# Mean response of a multi-bit quanta sensor with full well $L$

## Premises

**Lecturer:** A jot is one pixel of a quanta image sensor. It collects electrons during a frame, without avalanche multiplication, and reports their number as an integer. We want its mean reading as a function of exposure, and the slope of that function. We use four premises.

1. The number of photons that reach the jot in one frame is Poisson distributed with mean $\Phi$.
2. Each photon, independently of the others, delivers one electron with probability $\eta$ and none otherwise. Dark electrons arrive in addition, independently of the light, in a Poisson-distributed number with mean $d$. Neither $\eta$ nor $d$ depends on the charge already stored.
3. The jot starts each frame empty, stores arriving electrons until it holds $L$ of them, and discards the rest. The full well $L$ is a positive integer. No charge comes in from other jots.
4. The readout returns the number of stored electrons without error. A reading of $b$ bits has the codes $0,1,\dots,2^b-1$, so a well matched to it has $L=2^b-1$.

Write $N$ for the number of electrons that arrive in a frame, the discarded ones included, and $Y$ for the reading. Premises 3 and 4 say that

$$Y=\min(N,L). \tag{1}$$

Angle brackets will denote the mean over the distribution of frames. All counts are pure numbers.

**Student:** Premise 1 makes the photons Poisson distributed, but equation (1) needs the electrons. You lose some photons at random and then add dark electrons. Why should the distribution keep its form?

**Lecturer:** Take the two operations in turn. If $m$ photons arrive, premise 2 makes the number of photoelectrons binomial. The probability of $j$ photoelectrons is the binomial probability averaged over $m$:

$$\sum_{m=j}^{\infty}\frac{e^{-\Phi}\Phi^m}{m!}\binom{m}{j}\eta^j(1-\eta)^{m-j}
=\frac{e^{-\Phi}(\eta\Phi)^j}{j!}\sum_{i=0}^{\infty}\frac{[(1-\eta)\Phi]^i}{i!}
=\frac{e^{-\eta\Phi}(\eta\Phi)^j}{j!}.$$

I cancelled $m!$, put $i=m-j$ and summed the exponential series. The photoelectrons are therefore Poisson distributed with mean $\eta\Phi$.

Next, a total of $k$ electrons consists of $j$ photoelectrons and $k-j$ dark electrons. The two numbers are independent, so their probabilities multiply, and the binomial theorem does the sum over $j$:

$$\sum_{j=0}^{k}\frac{e^{-\eta\Phi}(\eta\Phi)^j}{j!}\,\frac{e^{-d}d^{\,k-j}}{(k-j)!}
=\frac{e^{-(\eta\Phi+d)}(\eta\Phi+d)^k}{k!}. \tag{2}$$

Thus the sum of two independent Poisson numbers is a Poisson number, and the means add. We define the exposure as $H=\eta\Phi+d$, in electrons per jot per frame, and have

$$P(N=k)=p_k(H)=\frac{e^{-H}H^k}{k!},\qquad \sum_{k=0}^{\infty}p_k=1. \tag{3}$$

At $H=0$ this means $p_0=1$, with all other $p_k$ zero. We also adopt the convention $p_{-1}=0$. Cancelling one factor of $k$ against the factorial gives a relation that holds for every $k\ge0$:

$$k\,p_k=H\,p_{k-1}. \tag{4}$$

Summing it over $k$ gives $\langle N\rangle=H$. Applying it twice gives $\langle N(N-1)\rangle=H^2$, so the variance of $N$ is $H^2+H-H^2=H$.

## The mean reading

**Student:** If $H$ electrons arrive on average and the jot clips at $L$, why isn't the mean reading just $\min(H,L)$?

**Lecturer:** That would clip the average, whereas equation (1) clips each frame before we average. For any $H>0$, equation (3) gives a positive probability to frames with $N>L$, even when $H$ is below $L$. Those frames lose electrons, and no frame gains any, so the mean reading is below $H$. Frames with $N<L$ also have positive probability, and no frame reads more than $L$, so the mean reading is below $L$ as well. It lies strictly below $\min(H,L)$.

To find it, weight each reading with its probability. A frame with $k<L$ arrivals reads $k$, and a frame with $k\ge L$ arrivals reads $L$. The mean reading $M=\langle Y\rangle$ is

$$M(H)=\sum_{k=0}^{L-1}k\,p_k+L\sum_{k=L}^{\infty}p_k. \tag{5}$$

**Student:** The second sum has infinitely many terms. Don't we have to cut it off somewhere?

**Lecturer:** Normalisation removes the need. All those frames give the same reading, so we need just their total probability, which is one minus the probability of the others:

$$\sum_{k=L}^{\infty}p_k=1-\sum_{k=0}^{L-1}p_k.$$

Insert this in equation (5). The two finite sums then run over the same range and can be joined:

$$M(H)=\sum_{k=0}^{L-1}k\,p_k+L-L\sum_{k=0}^{L-1}p_k
=L-\sum_{k=0}^{L-1}(L-k)\,p_k.$$

With the Poisson probabilities written out, this is our first result:

$$\boxed{\,M(H)=L-\sum_{k=0}^{L-1}(L-k)\,\frac{e^{-H}H^k}{k!}\,} \tag{6}$$

**Student:** You are counting electrons, yet the formula starts from a full well and subtracts. What is being subtracted, and why is the term $k=L$ missing?

**Lecturer:** Define the number of vacant places at the end of the frame, $V=L-Y$. It equals $L-k$ when $k<L$ electrons arrive, and zero otherwise. The sum in equation (6) is therefore $\langle V\rangle$, and the equation says that the mean filling is the capacity minus the mean vacancy. A frame with $k=L$ leaves no vacancy, so its term has weight zero. Including it would change nothing.

## The slope

**Lecturer:** Equation (6) is a finite sum of smooth functions, so we may differentiate term by term at fixed $L$. A prime will mean $d/dH$. For $k\ge1$ the product rule gives

$$p_k'=\frac{e^{-H}\,kH^{k-1}}{k!}-\frac{e^{-H}H^k}{k!}=p_{k-1}-p_k. \tag{7}$$

For $k=0$ we have $p_0'=-e^{-H}=-p_0$, which is the same formula with our convention $p_{-1}=0$. Putting equation (7) into equation (6),

$$M'(H)=\sum_{k=0}^{L-1}(L-k)\,p_k-\sum_{k=1}^{L-1}(L-k)\,p_{k-1}.$$

**Student:** Both sums still carry weights as large as $L$. How can they reduce to something simple?

**Lecturer:** Shift the index in the second sum by writing $j=k-1$:

$$\sum_{k=1}^{L-1}(L-k)\,p_{k-1}=\sum_{j=0}^{L-2}(L-1-j)\,p_j=\sum_{j=0}^{L-1}(L-1-j)\,p_j.$$

The last step adds the term $j=L-1$, whose weight is zero. For $L=1$ the first two sums are empty and count as zero, so the step holds there too. Now rename $j$ as $k$ and subtract. Each $p_k$ has the coefficient $(L-k)-(L-1-k)=1$, and the weights are gone.

Let $Q_m$ denote the probability that fewer than $m$ electrons arrive:

$$Q_m(H)=P(N<m)=\sum_{k=0}^{m-1}p_k,\qquad Q_0=0.$$

Our second result is then

$$\boxed{\,\frac{dM}{dH}=\sum_{k=0}^{L-1}\frac{e^{-H}H^k}{k!}=Q_L(H)=P(N<L)\,} \tag{8}$$

The slope of the mean response equals the probability that fewer than $L$ electrons arrive. Equations (6) and (8) hold under premises 1 to 4 for every $H\ge0$ and every positive integer $L$. For the slope with respect to the mean photon number at fixed $\eta$ and $d$, the chain rule gives $dM/d\Phi=\eta\,Q_L$.

**Student:** I distrust that boundary. A frame in which $L$ electrons arrive is read correctly, since nothing has been discarded. Why doesn't it count towards the slope? Shouldn't the condition be $N\le L$?

**Lecturer:** The slope measures the response to a further electron, and a well that already holds $L$ has no room for it. We can turn that into a second proof, with no shifting of indices.

Raise the exposure from $H$ to $H+\delta$, with $\delta>0$. By equation (2), the new number of arrivals has the distribution of $N+K$, where $K$ is an independent Poisson number with mean $\delta$. The reading rises by

$$\Delta Y=\min(N+K,L)-\min(N,L),$$

which lies between $0$ and $K$. There are three cases.

- If $K=0$, the reading is unchanged.
- If $K=1$, which has probability $\delta e^{-\delta}$, the reading rises by one when $N<L$ and stays the same when $N\ge L$. By independence, this case contributes $\delta e^{-\delta}Q_L(H)$ to the mean rise.
- If $K\ge2$, the rise is at most $K$. The contribution $r$ of this case is therefore at most $\langle K\rangle-P(K=1)=\delta(1-e^{-\delta})$, which is at most $\delta^2$ because $1-e^{-\delta}\le\delta$.

Adding the three contributions,

$$M(H+\delta)-M(H)=\delta\,e^{-\delta}\,Q_L(H)+r,\qquad 0\le r\le\delta^2.$$

Divide by $\delta$ and let $\delta$ tend to zero. The remainder drops out and equation (8) returns, with the strict inequality $N<L$ supplied by the second case.

**Student:** Let me test it on wells small enough to write out. A one-bit jot has $L=1$, and equation (6) gives

$$M=1-e^{-H},\qquad M'=e^{-H}.$$

That slope is $p_0$, the probability of an empty jot. My condition $N\le L$ would have added $p_1$, so it fails. A two-bit jot has $L=3$, and

$$M=3-\left(3+2H+\tfrac12H^2\right)e^{-H}.$$

The product rule gives

$$M'=\left(3+2H+\tfrac12H^2\right)e^{-H}-(2+H)\,e^{-H}=\left(1+H+\tfrac12H^2\right)e^{-H},$$

which is $p_0+p_1+p_2$, as equation (8) requires.

But I can reach the mean by another route. Using equation (4) in the first sum of equation (5) turns that sum into $H\,Q_{L-1}$, so

$$M(H)=H\,Q_{L-1}+L\,(1-Q_L). \tag{9}$$

Here the coefficient of $H$ is $Q_{L-1}$. Why isn't that the slope?

**Lecturer:** Equation (9) is correct, but both probabilities in it depend on $H$. When we sum equation (7) from $k=0$ to $m-1$, neighbouring terms cancel and leave

$$Q_m'=\sum_{k=0}^{m-1}(p_{k-1}-p_k)=-p_{m-1}. \tag{10}$$

The full derivative of your expression is thus

$$M'=Q_{L-1}-H\,p_{L-2}+L\,p_{L-1}.$$

Equation (4) says that $H\,p_{L-2}=(L-1)\,p_{L-1}$. The last two terms then combine to $p_{L-1}$, and $Q_{L-1}+p_{L-1}=Q_L$. Your route gives the same slope.

## The shape of the response

**Student:** Equation (1) has a sharp corner at $N=L$. Does the mean response have a corner at $H=L$?

**Lecturer:** It has none, because equation (6) is a constant minus a polynomial times $e^{-H}$, which is smooth. Its curvature follows from equations (8) and (10):

$$M''(H)=-p_{L-1}(H)=-\frac{e^{-H}H^{L-1}}{(L-1)!}. \tag{11}$$

This is negative for all $H>0$, so the response is strictly concave. At $H=0$ we have $p_0=1$, which gives $M=0$ and $M'=1$. As $H$ tends to infinity, each of the finitely many $p_k$ in equations (6) and (8) tends to zero, so $M$ tends to $L$ and the slope tends to zero.

At every finite exposure the slope is positive, since it contains the term $p_0=e^{-H}$. The response therefore rises strictly from $0$ towards $L$, and each mean reading in the range $0\le M<L$ belongs to one and just one exposure.

Integrating equation (11) from $H$ to infinity, where the slope vanishes, also gives the slope as an integral:

$$M'(H)=\frac{1}{(L-1)!}\int_H^{\infty}t^{L-1}e^{-t}\,dt=\frac{\Gamma(L,H)}{(L-1)!}. \tag{12}$$

The integral is the definition of the upper incomplete gamma function $\Gamma(L,H)$.

**Student:** If a further electron is stored with probability $Q_L$, and $H$ electrons arrive on average, why isn't the mean reading $H\,Q_L$?

**Lecturer:** Because $Q_L(H)$ is the probability of storing an electron that comes on top of the whole exposure $H$. An electron that comes on top of a smaller exposure $t$ is stored with the larger probability $Q_L(t)$. Since $M(0)=0$, integrating equation (8) gives

$$M(H)=\int_0^H Q_L(t)\,dt.$$

By equation (10), $Q_L(t)$ falls strictly from $1$ to $Q_L(H)$ across this interval. For $H>0$ it follows that

$$H\,Q_L(H)<M(H)<H. \tag{13}$$

Call $D=H-M$ the mean number of discarded electrons, and $S=1-Q_L$ the probability that the jot reads full scale. Dividing equation (13) by $H$ and subtracting each member from one gives

$$0<\frac{D}{H}<S. \tag{14}$$

The fraction of electrons lost is $D/H$, and the fraction of the initial slope lost is $S$. At every positive exposure, clipping takes a larger fraction from the slope than from the mean.

## The slope and the noise

**Student:** Clipping also narrows the spread of the readings. Take two independent frames at the same $H>0$. The variance of the reading is $\sigma_Y^2=\tfrac12\langle(Y_1-Y_2)^2\rangle$, and the same formula holds for $N$. Equation (1) gives $|Y_1-Y_2|\le|N_1-N_2|$, with strict inequality when, for example, $N_1=L$ and $N_2=L+1$. So $\sigma_Y^2<H$. Doesn't a clipped jot then measure the exposure with less noise than an unclipped one?

**Lecturer:** Your inequality is right, but the spread of the readings has to be compared with their response to exposure. Define the exposure-referred noise $\sigma_H$ as the change of exposure that moves the mean reading, along its tangent, by one standard deviation:

$$\sigma_H=\frac{\sigma_Y}{M'}=\frac{\sigma_Y}{Q_L}. \tag{15}$$

An unclipped counter has unit slope and variance $H$, so its exposure-referred noise is $\sqrt H$. For the jot, $Y=L-V$ has the same variance as the vacancy $V$, and this is again a finite sum:

$$\sigma_Y^2=\sum_{k=0}^{L-1}(L-k)^2\,p_k-(L-M)^2. \tag{16}$$

To compare the two counters, combine equations (4) and (7) into

$$(k-H)\,p_k=H\,(p_{k-1}-p_k)=H\,p_k'.$$

Since $\langle N-H\rangle=0$, the covariance of the reading with the number of arrivals is

$$\operatorname{Cov}(Y,N)=-\langle V\,(N-H)\rangle=-H\sum_{k=0}^{L-1}(L-k)\,p_k'=H\,M'.$$

The last step is the derivative of equation (6). Both variances are finite, so the Cauchy–Schwarz inequality applies and gives $H\,M'\le\sigma_Y\sqrt H$. Equality would require $Y$ to be a linear function of $N$, plus a constant, on all values that $N$ can take. That is impossible, because $Y$ rises between $N=0$ and $N=1$ and is constant from $N=L$ onwards. Dividing by $M'$, and adding your inequality, we have for $H>0$

$$\sigma_Y<\sqrt H<\sigma_H. \tag{17}$$

Clipping reduces the slope by a larger factor than it reduces the standard deviation, so the exposure-referred noise increases.

## A four-bit jot

**Lecturer:** Take a model jot that obeys premises 1 to 4, with $b$ = 4 bits and hence $L$ = 15, at an exposure of $H$ = 10 electrons per frame. Start from $p_0=e^{-H}$ and generate each further probability with equation (4). The entries below are rounded to six decimals, and the sums are formed before rounding.

| Arrivals $k$ | Vacancy $L-k$ | $p_k$ | $(L-k)\,p_k$ |
|---:|---:|---:|---:|
| 0 | 15 | 0.000045 | 0.000681 |
| 1 | 14 | 0.000454 | 0.006356 |
| 2 | 13 | 0.002270 | 0.029510 |
| 3 | 12 | 0.007567 | 0.090800 |
| 4 | 11 | 0.018917 | 0.208083 |
| 5 | 10 | 0.037833 | 0.378333 |
| 6 | 9 | 0.063055 | 0.567499 |
| 7 | 8 | 0.090079 | 0.720634 |
| 8 | 7 | 0.112599 | 0.788193 |
| 9 | 6 | 0.125110 | 0.750660 |
| 10 | 5 | 0.125110 | 0.625550 |
| 11 | 4 | 0.113736 | 0.454946 |
| 12 | 3 | 0.094780 | 0.284341 |
| 13 | 2 | 0.072908 | 0.145816 |
| 14 | 1 | 0.052077 | 0.052077 |
| Sum | | 0.916542 | 5.103479 |

**Student:** The last column sums to the mean vacancy, so equation (6) gives a mean reading of 15 − 5.1035 = 9.8965 electrons. The jot discards 0.103 electrons per frame on average, which is 1.03 % of those that arrive. Can I then treat its slope as falling short of one by that same percentage?

**Lecturer:** Equation (14) rules that out, and the third column gives the actual slope. Its sum is $Q_L$ = 0.9165, so the jot reads full scale with a probability of 8.35 %, and the slope has fallen by that same percentage. This is 8.1 times the fractional loss in the mean.

Equation (16) gives $\sigma_Y$ = 2.939 electrons, below the unclipped value $\sqrt H$ = 3.162. Dividing by the slope gives $\sigma_H$ = 3.207 electrons, above the unclipped value, in agreement with equation (17).

At $H$ = 10 the four-bit model jot thus has a mean reading of **9.897 electrons** and a slope of **0.917**, which is the probability that fewer than 15 electrons arrive in the frame.

Equation (6) gives the mean reading at every other exposure too, and the figure shows it for $L$ = 15, between the clipped average $\min(H,L)$ and the lower bound $H\,Q_L$ of equation (13). The response starts with unit slope and bends smoothly towards the full well, with no corner at $H=L$. It lies furthest below the clipped average at that exposure, where the gap is 1.54 electrons.

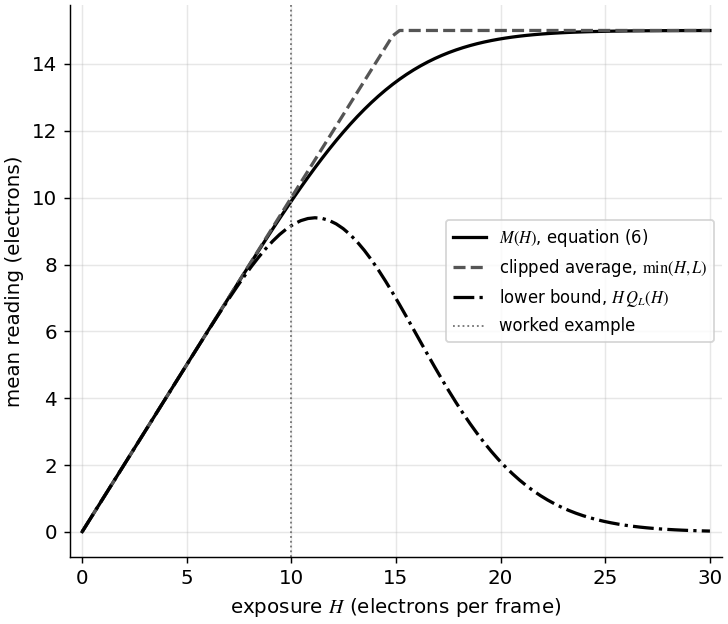

